\section*{Electron number and screening constant from the $q=0$ energies of jellium}

\subsection*{1. Model and conventions}

Sodium is modelled as jellium. $N_b$ ions, each assumed to carry one positive elementary charge, are smeared into a rigid uniform background of density $n_b=N_b/V$ in a cube of side $L=10$ nm and volume $V=L^3$. The cube holds $N$ electrons with the free-electron mass $m$. Both $N\ge2$ and $N_b\ge1$ are integers. Neutrality is not presupposed; the net charge number is $Q=N_b-N$.

Boundary conditions are periodic, so the wave vectors $\mathbf q$ are $2\pi/L$ times integer triples. The symbol $e^2$ stands for the squared elementary charge divided by $4\pi\varepsilon_0$, that is $e^2=1.4399645$ eV\,nm.

The Coulomb potential between any two charges is cut off by a screening constant $\kappa>0$ and summed over the translations $\mathbf R$ of the cube:
\begin{equation}
v(\mathbf r)=e^2\sum_{\mathbf R}\frac{\exp(-\kappa|\mathbf r+\mathbf R|)}{|\mathbf r+\mathbf R|}
=\frac1V\sum_{\mathbf q}v_q\exp(i\mathbf q\cdot\mathbf r).
\label{eq:v}
\end{equation}
The translated cubes tile space and $\exp(i\mathbf q\cdot\mathbf R)=1$. Hence the Fourier coefficient is an integral of a single term over all space. After the angular integration,
\begin{equation}
v_q=\frac{4\pi e^2}{q}\int_0^\infty \exp(-\kappa r)\sin(qr)\,dr=\frac{4\pi e^2}{q^2+\kappa^2},
\qquad
v_0=\int_V v(\mathbf r)\,d^3r=\frac{4\pi e^2}{\kappa^2}.
\label{eq:vq}
\end{equation}
With $T=\sum_i\mathbf p_i^2/2m$, and with no interaction between an electron and its own images, the Hamiltonian is
\begin{equation}
H=T+\frac12\sum_{i\ne j}v(\mathbf r_i-\mathbf r_j)
-n_b\sum_i\int_V v(\mathbf r_i-\mathbf r)\,d^3r
+\frac{n_b^2}{2}\int_V\!\int_V v(\mathbf r-\mathbf r')\,d^3r\,d^3r'.
\label{eq:H}
\end{equation}

\subsection*{2. The three $q=0$ terms}

Define the energy
\begin{equation}
u=\frac12\,\frac{v_0}{V}=\frac{2\pi e^2}{\kappa^2V}.
\label{eq:u}
\end{equation}
Since $v$ is periodic, its integral over the cube equals $v_0$ wherever its centre lies. The last two terms of \eqref{eq:H} are therefore constants. The background self-energy and the electron--background energy are
\begin{equation}
E_{\mathrm b}=\tfrac12n_b^2Vv_0=uN_b^2,
\qquad
E_{\mathrm{eb}}=-n_bNv_0=-2uNN_b.
\label{eq:Eb}
\end{equation}
For the electron--electron term put $\rho_{\mathbf q}=\sum_j\exp(-i\mathbf q\cdot\mathbf r_j)$. The product $\rho_{\mathbf q}\rho_{-\mathbf q}$ contains $N$ terms with $i=j$, each equal to one. Removing them and using \eqref{eq:v},
\begin{equation}
\frac12\sum_{i\ne j}v(\mathbf r_i-\mathbf r_j)=\frac12\sum_{\mathbf q}\frac{v_q}{V}\left(\rho_{\mathbf q}\rho_{-\mathbf q}-N\right).
\end{equation}
As $\rho_0=N$, the $q=0$ part of this sum is a third constant,
\begin{equation}
E_{\mathrm{ee}}=uN(N-1).
\label{eq:Eee}
\end{equation}
Adding \eqref{eq:Eb} and \eqref{eq:Eee},
\begin{equation}
E_0=E_{\mathrm b}+E_{\mathrm{eb}}+E_{\mathrm{ee}}=u\left(Q^2-N\right).
\label{eq:E0}
\end{equation}

\subsection*{3. Cancellation and order of limits}

In a neutral cube the terms of order $N^2$ cancel. Each electron meets $N$ background charges but $N-1$ other electrons, which leaves
\begin{equation}
\frac{E_0}{N}=-u=-\frac{2\pi e^2}{\kappa^2V}.
\label{eq:res}
\end{equation}
At fixed $\kappa$ and density $n=N/V$, each of the three terms grows linearly with $V$, while their sum $E_0=-2\pi e^2n/\kappa^2$ stays constant. Thus $E_0/N\to0$ if $V\to\infty$ is taken before $\kappa\to0$. In the opposite order $E_0/N\to-\infty$. In the first order $E_0$ drops out of the energy per electron, and what remains of \eqref{eq:H} is
\begin{equation}
H=T+\frac12\sum_{\mathbf q\ne0}\frac{v_q}{V}\left(\rho_{\mathbf q}\rho_{-\mathbf q}-N\right).
\label{eq:Hfinal}
\end{equation}
Every coefficient $v_q$ in \eqref{eq:Hfinal} has the finite limit $4\pi e^2/q^2$ as $\kappa\to0$.

For a charged cube \eqref{eq:E0} gives $E_0/N=(2\pi e^2n/\kappa^2)(Q/N)^2-u$, so the result needs $Q/N\to0$ as $V\to\infty$. If $Q=fN$ with fixed $f\ne0$, then $E_0/N\to2\pi e^2nf^2/\kappa^2$ as $V\to\infty$, which diverges as $\kappa\to0$.

\subsection*{4. Data and problem}

A calculation on this model reports the three $q=0$ energies and, separately, their sum formed before rounding. The values below are made for the exercise and rounded as data are. Each error is bounded by half a unit of the last digit.

\begin{center}
\begin{tabular}{lll}
\hline
Datum & Value & Error bound\\
\hline
$A=E_{\mathrm b}$ & 16.2142 MeV & $w=50$ eV\\
$B=-E_{\mathrm{eb}}$ & 32.4285 MeV & $w=50$ eV\\
$C=E_{\mathrm{ee}}$ & 16.2136 MeV & $w=50$ eV\\
$D=-E_0$ & 638.36 eV & $w_D=0.005$ eV\\
\hline
\end{tabular}
\end{center}

The side $L$ and the constant $e^2$ are taken as free of error. Required are $N$, $N_b$ and $\kappa$ with error bounds, first from $A$, $B$, $C$ and then with $D$ included.

Write $\delta X$ for the error of a quantity $X$ and $\Delta X$ for the first-order bound on $|\delta X|$. The relative bounds of the data, in parts per million (ppm), are $\eta_A=w/A=3.08$, $\eta_B=w/B=1.54$, $\eta_C=w/C=3.08$ and $\eta_D=w_D/D=7.83$.

\subsection*{5. Inversion of the three large energies}

Multiply $N$, $N_b$ and $\kappa$ by a common factor $s$. Then $u\to u/s^2$, so $A$ and $B$ are unchanged, and $C=uN^2-uN$ changes through its second term alone. The information that separates $N$ from $\kappa$ thus lies in the term $-uN$, the one that survives the cancellation.

To isolate it, form a ratio free of $u$ and $N_b$:
\begin{equation}
y=\frac{4AC}{B^2}=1-\frac1N.
\label{eq:y}
\end{equation}
Further, $2AB^{-1}=N_b/N$ and $(B/2)^2/A=uN^2$. With \eqref{eq:u} the unique solution is
\begin{equation}
N=\frac1{1-y},\qquad
N_b=\frac{2AN}{B},\qquad
\kappa=\frac{2N}{B}\sqrt{\frac{2\pi e^2A}{V}}.
\label{eq:inv1}
\end{equation}
The data give $1-y=43.2$ ppm, hence the estimates $N=23163$ and $\kappa=0.547$ nm$^{-1}$.

\paragraph{Linear propagation.}
Differentiate \eqref{eq:y} logarithmically and use $dN/dy=N^2$ and $Ny=N-1$:
\begin{equation}
\frac{\delta N}{N}=(N-1)\left(\frac{\delta A}{A}-2\frac{\delta B}{B}+\frac{\delta C}{C}\right),
\qquad
\frac{\delta\kappa}{\kappa}=\frac{\delta N}{N}+\frac12\,\frac{\delta A}{A}-\frac{\delta B}{B}.
\label{eq:lin1}
\end{equation}
Relative errors of the data are amplified by a factor of order $N$. The worst choice of signs gives
\begin{align}
\frac{\Delta N}{N}&=(N-1)(\eta_A+2\eta_B+\eta_C),\label{eq:dN1}\\
\frac{\Delta\kappa}{\kappa}&=\left(N-\tfrac12\right)\eta_A+(2N-1)\eta_B+(N-1)\eta_C.
\end{align}
At the estimate these are 21\,\% and 21\,\%, although the data have six figures.

\paragraph{Bounds without linearisation.}
The ratio $y$ rises with $A$ and $C$ and falls with $B$, so its extremes are
\begin{equation}
y_\pm=\frac{4(A\pm w)(C\pm w)}{(B\mp w)^2}.
\end{equation}
Here $y_+<1$, and $N$ rises with $y$ below one. Therefore $N$ lies between $N_\pm=1/(1-y_\pm)$:
\begin{equation}
N_-=19076,\qquad N_+=29480.
\label{eq:int1}
\end{equation}
The interval reaches farther above the estimate than below it, because $1/(1-y)$ is convex.

\subsection*{6. Neutrality}

From \eqref{eq:inv1}, $Q=N(2AB^{-1}-1)$. The bracket lies between the two values
\begin{equation}
\xi_\pm=\frac{2(A\pm w)}{B\mp w}-1,
\end{equation}
which are $\xi_-=-7.71$ ppm and $\xi_+=1.54$ ppm. Together with \eqref{eq:int1},
\begin{equation}
|Q|\le N_+\max\left(|\xi_-|,|\xi_+|\right)=0.23<1.
\end{equation}
Since $Q$ is an integer, $Q=0$. The three energies establish neutrality to the single electron, while they leave $N$ uncertain by thousands.

With $N_b=N$, insert \eqref{eq:Eb} and \eqref{eq:Eee} in \eqref{eq:dN1}:
\begin{equation}
\Delta N=\frac{w}{u}\left(3-\frac2N\right).
\label{eq:dNu}
\end{equation}
To first order, $w<u/6$ suffices for $\Delta N<1/2$. Counting electrons by this route means resolving the total energies on the scale of the residual energy per electron.

\subsection*{7. Inversion with the residual}

Adding the rounded entries gives $E_0=A-B+C=-700$ eV with the bound $3w=150$ eV. This is consistent with $-D$, whose bound is $w_D$.

For the neutral cube $A=uN^2$ and $D=uN$, so
\begin{equation}
N=\frac AD,\qquad u=\frac{D^2}{A},\qquad
\kappa=\frac1D\sqrt{\frac{2\pi e^2A}{V}}.
\label{eq:inv2}
\end{equation}
No difference of data occurs, and the factor $N$ is absent from the errors:
\begin{equation}
\frac{\delta N}{N}=\frac{\delta A}{A}-\frac{\delta D}{D},
\qquad
\frac{\delta\kappa}{\kappa}=\frac12\,\frac{\delta A}{A}-\frac{\delta D}{D}.
\label{eq:lin2}
\end{equation}
The results are $N=25399.77$ with $\Delta N=N(\eta_A+\eta_D)=0.28$, and $\kappa=0.599995$ nm$^{-1}$ with $\Delta\kappa/\kappa=\eta_A/2+\eta_D=9.4$ ppm.

\paragraph{Correlation.}
Treat the rounding errors of $A$ and $D$ as independent and uniform within their bounds. The relative errors then have variances $\eta_A^2/3$ and $\eta_D^2/3$, and \eqref{eq:lin2} gives the correlation coefficient
\begin{equation}
r_{N\kappa}=\frac{\frac{1}{2}\eta_A^2+\eta_D^2}{\sqrt{(\eta_A^2+\eta_D^2)(\frac{1}{4}\eta_A^2+\eta_D^2)}}=0.984.
\end{equation}
The error of $D$ shifts $N$ and $\kappa$ by the same fraction and cancels in $\kappa/N$. Fixing $N$ therefore sharpens $\kappa$.

\paragraph{Integer constraint.}
Without linearisation, \eqref{eq:inv2} confines $N$ between $(A-w)/(D+w_D)=25399.50$ and $(A+w)/(D-w_D)=25400.05$. This interval contains one integer:
\begin{equation}
N=N_b=25400.
\end{equation}
Each datum $X$ is now a known multiple $g_Xu$, with $g_A=N^2$, $g_B=2N^2$, $g_C=N(N-1)$ and $g_D=N$. With $w_X$ its error bound, the four intervals for $u$ intersect in
\begin{equation}
u_-=\max_X\frac{X-w_X}{g_X}\le u\le\min_X\frac{X+w_X}{g_X}=u_+.
\end{equation}
The values are $u_-=25.13210$ meV and $u_+=25.13214$ meV. The intersection is not empty, so one pair $(N,\kappa)$ reproduces all four data. By \eqref{eq:u}, $\kappa=\sqrt{2\pi e^2/uV}$ falls as $u$ rises, and
\begin{equation}
0.5999998\ \mathrm{nm}^{-1}\le\kappa\le0.6000003\ \mathrm{nm}^{-1}.
\label{eq:kap}
\end{equation}

\subsection*{8. Consequences for the model}

Take $u$ at the midpoint of its interval. The density is $n=25.4$ nm$^{-3}$. The parameter $r_s$, defined by $4\pi(r_sa_0)^3/3=1/n$ with $a_0$ the Bohr radius, is 3.99. The inferred $N$ and $u$ do not depend on $L$. An error in the side would enter as $\delta\kappa/\kappa=-\tfrac32\,\delta L/L$ and $\delta r_s/r_s=\delta L/L$.

The infinite, unpolarised ideal Fermi gas of this density has $k_F=(3\pi^2n)^{1/3}=9.09$ nm$^{-1}$ and a ground-state kinetic energy per electron $t=3\hbar^2k_F^2/10m=1.89$ eV. The background self-energy per electron is $uN=638$ eV. After the cancellation there remains $E_0/N=-25.1$ meV, in magnitude 1.3\,\% of $t$.

By \eqref{eq:res} this remainder scales as $\kappa^{-2}L^{-3}$. At the inferred $\kappa$ its magnitude falls to 1 meV at $L=29.3$ nm. In the given cube it would grow to $t$ if $\kappa$ were lowered to 0.069 nm$^{-1}$. By \eqref{eq:dNu}, the bound $w<u/6=4.2$ meV would let $A$, $B$ and $C$ count the electrons without $D$; the table has $w=50$ eV.

How precise must the large energies be to count the electrons? The figure shows the first-order bound $\Delta N$ against $w$ for both inversions, with $N=25400$, $u=25.1$ meV and $w_D=0.005$ eV held fixed. From $A$, $B$ and $C$ alone the bound is proportional to $w$ and passes $1/2$ near $w=u/6$, whereas with $D$ it levels off at $N\eta_D=0.20$ for small $w$ and stays below $1/2$ up to $w=190$ eV.

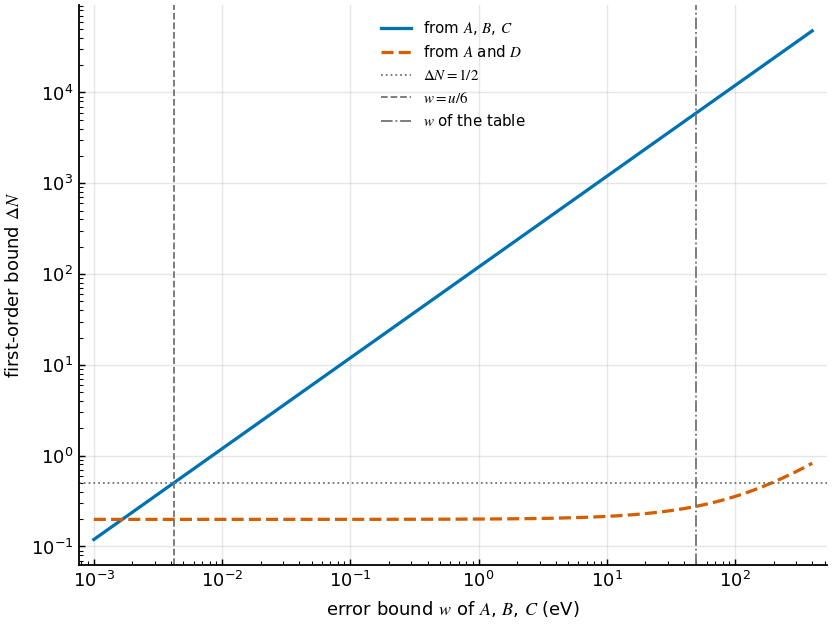

The data were made from \eqref{eq:Eb}, \eqref{eq:Eee} and \eqref{eq:E0} with the assumed values $N=N_b=25400$ and $\kappa=0.6$ nm$^{-1}$, which are parameters of the model and not measured properties of sodium. The inversion recovers both integers, and the interval \eqref{eq:kap} contains the assumed $\kappa$.